# Appendix: Dispersion correction at an inverse-cube K edge

## Conventions and model

Fields vary as $e^{-i\omega t}$, and $E=\hbar\omega$. The forward scattering factor of an atom, in electrons, is $F=Z+f'-if''$ with $f''\ge 0$. The refractive index is $n=1-\delta_n+i\beta$, with

$$\delta_n=\frac{N r_e\lambda^2}{2\pi}\,(Z+f'),\tag{1}$$

where $N$ is the number density of atoms, $r_e$ the classical electron radius and $\lambda$ the wavelength.

A model atom with $Z=$ 29 represents copper in a metal line, probed near its K edge and at Cu K-alpha. Its parameters are assumed: edge energy $E_k=$ 9000 eV, probe energy $E_p=$ 8050 eV, K-shell oscillator strength $g=$ 1.1 and core-hole width $\Gamma=$ 1.5 eV (full width at half maximum). The other $Z-g$ electrons are assumed to scatter as free electrons. The numerical results below therefore belong to this model.

The K shell is a continuum of dipole oscillators with resonance energies $E'>E_k$. Its cross-section without broadening is proportional to $E^{-3}$ above the edge and zero below it. The optical theorem, $\sigma=2r_e\lambda f''$, then makes $f''$ proportional to $E^{-2}$. With total strength $g$,

$$\frac{dg}{dE'}=\frac{2gE_k^2}{E'^3},\qquad f''(E)=\frac{\pi}{2}E\,\frac{dg}{dE}=\pi g\frac{E_k^2}{E^2}\quad(E>E_k).\tag{2}$$

Causality, with $f'\to0$ at high energy, gives the principal-value integral

$$f'(E)=\frac{2}{\pi}\,\mathrm{P}\!\!\int_{E_k}^{\infty}\frac{E'f''(E')}{E^2-E'^2}\,dE'.$$

Put $x=E/E_k$ and $y=E_k^2/E'^2$. The strength is uniform in $y$, with weight $g\,dy$ on $0<y<1$, and

$$f'_0(E)=g\,\mathrm{P}\!\!\int_0^1\frac{dy}{x^2y-1}=g\left(\frac{E_k}{E}\right)^2\ln\left|1-\frac{E^2}{E_k^2}\right|.\tag{3}$$

The subscript 0 marks zero width. Equation (3) tends to $-g$ as $E\to0$ and to zero as $E\to\infty$.

## Wrong attempt

**This attempt is wrong. It trusts the divergence of equation (3) although the core hole has a width.**

*Question: does the refractive decrement $\delta_n$ vanish just below the edge?*

Let $\Delta=E_k-E$ be the detuning. For $0<\Delta\ll E_k$, equation (3) becomes

$$f'=g\ln\frac{2\Delta}{E_k}.\tag{4}$$

This falls without bound as $\Delta\to0$, so it must reach $-Z$. Setting $Z+f'=0$ gives

$$\Delta_0=\frac{E_k}{2}\,e^{-Z/g}.\tag{5}$$

The attempt concludes that $\delta_n$ vanishes at a detuning of 1.60 × 10⁻⁸ eV and is negative between there and the edge.

## Symptom

The width $\Gamma$ is absent from equation (5), and $\Delta_0/\Gamma$ is 1.07 × 10⁻⁸. The answer thus rests on structure far narrower than the resonances that compose the edge.

A bound turns this suspicion into a contradiction. A damped oscillator of unit strength has the scattering factor

$$\frac{E^2}{E^2-E'^2+i\Gamma E},$$

whose modulus is at most $E/\Gamma$. Oscillators of total strength $g$ therefore contribute at most $gE/\Gamma$ in modulus. This is finite at the edge, whereas equation (4) diverges there.

## Faulty line

The faulty line is equation (4), when it is applied at $\Delta\ll\Gamma$. Equation (3) is the limit $\Gamma\to0$ at fixed $E\ne E_k$. The attempt then lets $E\to E_k$, although the given $\Gamma$ is fixed. At fixed $\Gamma$ the response at the edge is finite.

## Mended derivation

Give every oscillator the same width $\Gamma$ and keep the strength distribution of equation (2). With $\eta=\Gamma/E_k$ and $w=x^2+i\eta x$, the K-shell scattering factor is

$$f_K=g\int_0^1\frac{x^2y}{wy-1}\,dy.$$

The identity

$$\frac{x^2y}{wy-1}=\frac{x^2}{w}\left(1+\frac{1}{wy-1}\right)$$

makes the integral elementary. Since $f_K=g+f'-if''$,

$$f'(E)=\mathrm{Re}\left\{\frac{g x^2}{w}\left[1+\frac{\ln(1-w)}{w}\right]\right\}-g.\tag{6}$$

The logarithm takes its principal branch: $1-wy$ has a negative imaginary part for $0<y\le1$, so the path never crosses the cut. As $\Gamma\to0$ above the edge, $\ln(1-w)\to\ln|1-x^2|-i\pi$. This restores both equation (3) and the absorption in equation (2).

At the edge $x=1$, so $\ln(1-w)=\ln\eta-i\pi/2$ and

$$f'(E_k)=g\left[\frac{(1-\eta^2)\ln\eta-\pi\eta}{(1+\eta^2)^2}-\frac{\eta^2}{1+\eta^2}\right].\tag{7}$$

For $\eta\ll1$ the leading term is $g\ln(\Gamma/E_k)$. Near the edge, with $|\Delta|\ll E_k$ and $\Gamma\ll E_k$, the modulus of $1-w$ gives the corresponding replacement for equation (4):

$$f'\simeq\frac g2\ln\frac{4\Delta^2+\Gamma^2}{E_k^2}.\tag{8}$$

The width thus cuts off the logarithm.

For the model, equation (7) gives $f'(E_k)=$ −9.57, so $Z+f'=$ 19.4 at the edge. The numerical minimum of equation (6) for $|\Delta|\le5\Gamma$ is −9.57, which leaves $Z+f'$ positive throughout that interval.

Lower energies follow from a comparison of integrands. Below the edge, damping reduces the magnitude of each oscillator's negative real part, so $f'\ge f'_0$. Equation (3) also shows that $f'_0$ decreases as $E$ rises towards $E_k$. For $\Delta\ge5\Gamma$, $f'$ is therefore no lower than $f'_0$ at $\Delta=5\Gamma$, which is −7.05. Hence $\delta_n$ is positive at every photon energy up to and including the edge, and the zero in equation (5) does not exist.

Does $f'$ reach $-Z$ as the detuning shrinks? The plot shows equations (3) and (6) against $\Delta$ below the edge, with $Z=$ 29, $g=$ 1.1 and $E_k=$ 9000 eV, and with $\Gamma=$ 1.5 eV in equation (6). The curves agree for $\Delta\gg\Gamma$, but closer to the edge equation (3) keeps falling and crosses $-Z$, whereas equation (6) levels off near −9.57, far above that line.

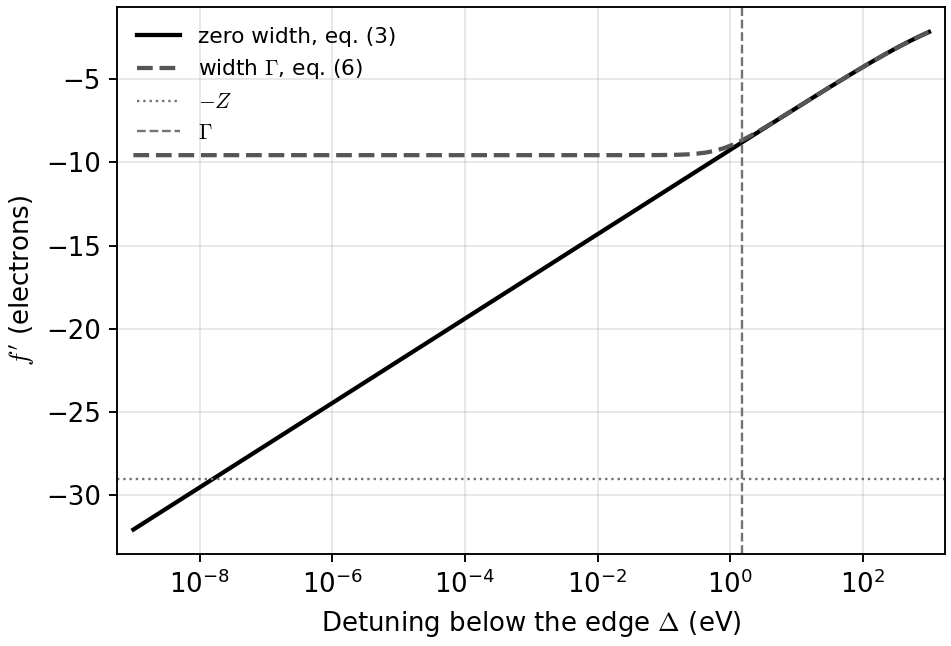

## Size of the error

The table compares equation (3) with equation (6) below the edge. The last column is $f'_0-f'$, the error made by omitting the width.

| Position | $\Delta$ (eV) | $f'_0$ | $f'$ | $f'_0-f'$ |
|---|---:|---:|---:|---:|
| Claimed zero, $\Delta_0$ | 1.60 × 10⁻⁸ | −29 | −9.57 | −19.4 |
| Half width, $\Gamma/2$ | 0.750 | −9.57 | −9.19 | −0.381 |
| Five widths, $5\Gamma$ | 7.50 | −7.05 | −7.04 | −0.00544 |
| K-alpha probe, $E_p$ | 950 | −2.21 | −2.21 | −1.92 × 10⁻⁷ |

The last error follows from expanding the real part of the integrand in $\Gamma$. For $\Gamma E<E_k^2-E^2$, a condition that the probe energy satisfies, the leading term is

$$f'-f'_0\simeq g\eta^2x^4\int_0^1\frac{y^3}{(1-x^2y)^3}\,dy.\tag{9}$$

It is positive and quadratic in $\Gamma$. At the K-alpha probe energy it amounts to 1.92 × 10⁻⁷ electrons, a fraction 8.69 × 10⁻⁸ of $|f'_0|$. At the claimed zero, the same omission makes $f'$ too negative by 19.4 electrons and creates a false sign change of the refractive decrement.